Diffusion of an autodoping tail: a model with two displacements

An antimony-doped buried layer lies under an epitaxial silicon film. The interface is at x = 0, and x is positive into the film. The as-grown profile C₀(x) is

C₀(x) = Cs for x < 0
C₀(x) = A exp(−x/L) for x > 0

The stack then receives a drive-in at 1200 °C for 1000 s. The task is to find what happens to the tail, whose decay length is L = 100 nm.

1. Premises and inputs

The diffusivity D is constant in space and time and independent of concentration. Substrate and film extend far enough to be treated as infinite, and no dopant is lost. The profile depends on x alone.

The model uses an assumed D = 7 × 10⁻¹⁴ cm²/s at the drive-in temperature, with assumed concentrations Cs = 10¹⁹ cm⁻³ and A = 10¹⁷ cm⁻³. All numerical results below belong to this model.

Define the diffusion length as q = √(Dt). Here q = 83.7 nm and q/L = 0.837. With this convention, the mean square displacement of a dopant atom along x is 2Dt = 2q².

2. The smallest model

Replace the whole drive-in by one random displacement s per atom. Diffusion without drift requires a mean displacement of zero. A single allowed value of s would then have to be zero, and nothing would move. Two values are therefore the minimum: s = +h or s = −h, each with probability 1/2.

The mean square displacement is h². Matching it to 2q² gives

h = √2 q = 118 nm

An atom found at x came from x − h or x + h, so the new profile is

C₁(x) = ½ C₀(x − h) + ½ C₀(x + h)

Inserting C₀ gives three regions:

x < −h: C₁ = Cs
−h < x < h: C₁ = Cs/2 + (A/2) exp(−(x + h)/L)
x > h: C₁ = A cosh(h/L) exp(−x/L)

The third line follows from ½[exp(h/L) + exp(−h/L)] = cosh(h/L). Beyond x = h, the decay length is still L, and the concentration has risen by the factor

R₁ = cosh(h/L) = 1.79

The rise has a simple cause. The source plane at x − h holds exp(h/L) times the original concentration at x, while the plane at x + h holds exp(−h/L) times it. The average of these two factors exceeds 1.

No dopant is created. Per unit area, the atoms that began in the tail now number

−h < x < h: (AL/2)[1 − exp(−2h/L)]
x > h: (AL/2)[1 + exp(−2h/L)]

The sum is AL, the original tail dose.

3. From one displacement to many

Now divide the same drive-in into N independent displacements of ±h_N. Their mean squares add, so N h_N² = 2q² and h_N = q√(2/N). For x > N h_N = √(2N) q, every possible source lies in the original tail. Each displacement then multiplies the tail by cosh(h_N/L), and the total rise is

R_N = [cosh(h_N/L)]^N

For the present q/L:

N = 1: R = 1.79
N = 2: R = 1.88
N = 4: R = 1.94
N = 16: R = 1.99

As z → 0, ln cosh z divided by z² tends to 1/2. Hence ln R_N tends to N h_N²/(2L²) = q²/L², and

R_∞ = exp(q²/L²) = 2.01

The one-displacement model gives a smaller rise. This holds for every q/L > 0: the series of cosh z has terms z^(2k)/(2k)!, that of exp(z²/2) has terms z^(2k)/(2^k k!), and (2k)! ≥ 2^k k!, with strict inequality from k = 2 onward.

4. The general profile

By the central limit theorem, the sum of the N displacements tends to a Gaussian with variance 2q². The profile becomes

C(x,t) = ∫ C₀(y) exp(−(x − y)²/(4q²)) dy / (2q√π)

with y running from −∞ to ∞. The part y < 0 gives (Cs/2) erfc(x/(2q)). For y > 0, complete the square in the exponent:

−y/L − (x − y)²/(4q²) = q²/L² − x/L − (y − x + 2q²/L)²/(4q²)

The remaining Gaussian integral gives an error function, and the result is

C(x,t) = (Cs/2) erfc(x/(2q)) + (A/2) exp(q²/L² − x/L) erfc(q/L − x/(2q))

Far into the film, the second erfc tends to 2. The first term falls as a Gaussian, faster than any simple exponential. Therefore

C(x,t) → A exp(q²/L²) exp(−x/L)

The slope of ln C returns to −1/L, and the rise is exp(q²/L²). The same far tail can be written A exp(−(x − q²/L)/L). It is the original line moved into the film by q²/L = 70 nm.

5. The two models side by side

The table separates atoms that began in the step from those that began in the tail. Concentrations are in cm⁻³.

x (nm) | step, one displacement | step, Gaussian | tail, one displacement | tail, Gaussian
0 | 5.00 × 10¹⁸ | 5.00 × 10¹⁸ | 1.53 × 10¹⁶ | 2.38 × 10¹⁶
300 | 0 | 5.61 × 10¹⁶ | 8.89 × 10¹⁵ | 9.14 × 10¹⁵
600 | 0 | 1.98 × 10¹² | 4.43 × 10¹⁴ | 4.99 × 10¹⁴

At x = 0, the step atoms contribute Cs/2 in both models. In the one-displacement model, no step atom passes x = h. In the Gaussian model, step atoms outnumber tail atoms at 300 nm, while tail atoms outnumber step atoms at 600 nm. The two contributions are equal at x = 400 nm.

This determines where the decay length can be read. At 300 nm, the slope of the total profile still contains a large contribution from the broadened step. At 600 nm, the total concentration divided by the as-grown tail is 2.02, against the limiting rise of 2.01.

Position x in the film is the horizontal axis of the plot, which shows the as-grown tail and the Gaussian-model profile with its two contributions, for fixed L = 100 nm, q = 83.7 nm, Cs = 10¹⁹ cm⁻³ and A = 10¹⁷ cm⁻³. Step atoms dominate the total up to x = 400 nm. Farther into the film, the total merges with the contribution of the tail atoms and runs parallel to the as-grown tail, above it.

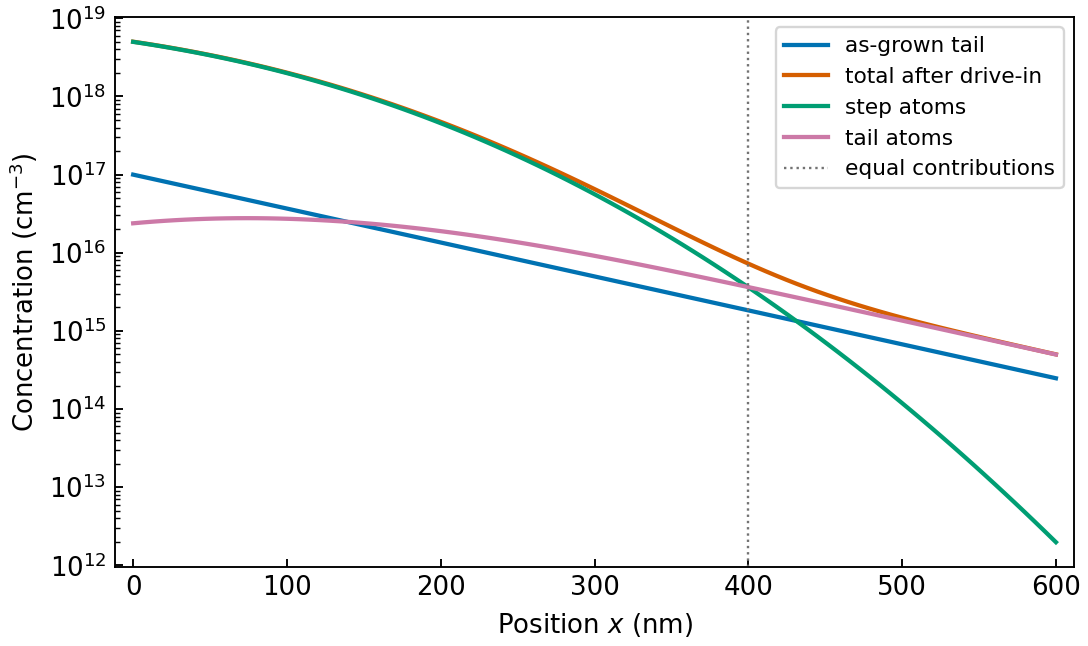

6. Extending the drive-in

Doubling the time at fixed D doubles q². The general rise becomes exp(2q²/L²), the square of its former value: 4.06. The small model has the same rule if the extra time is represented by a second displacement of the same length h. Its rise becomes cosh²(h/L) = 3.19, for x > 2h.

Both models thus express one statement: far from the interface, the rise is the average of exp(s/L) over the displacements s. Two equally likely displacements give cosh(h/L), and a Gaussian distribution gives exp(q²/L²). In both cases the exponential keeps its decay length.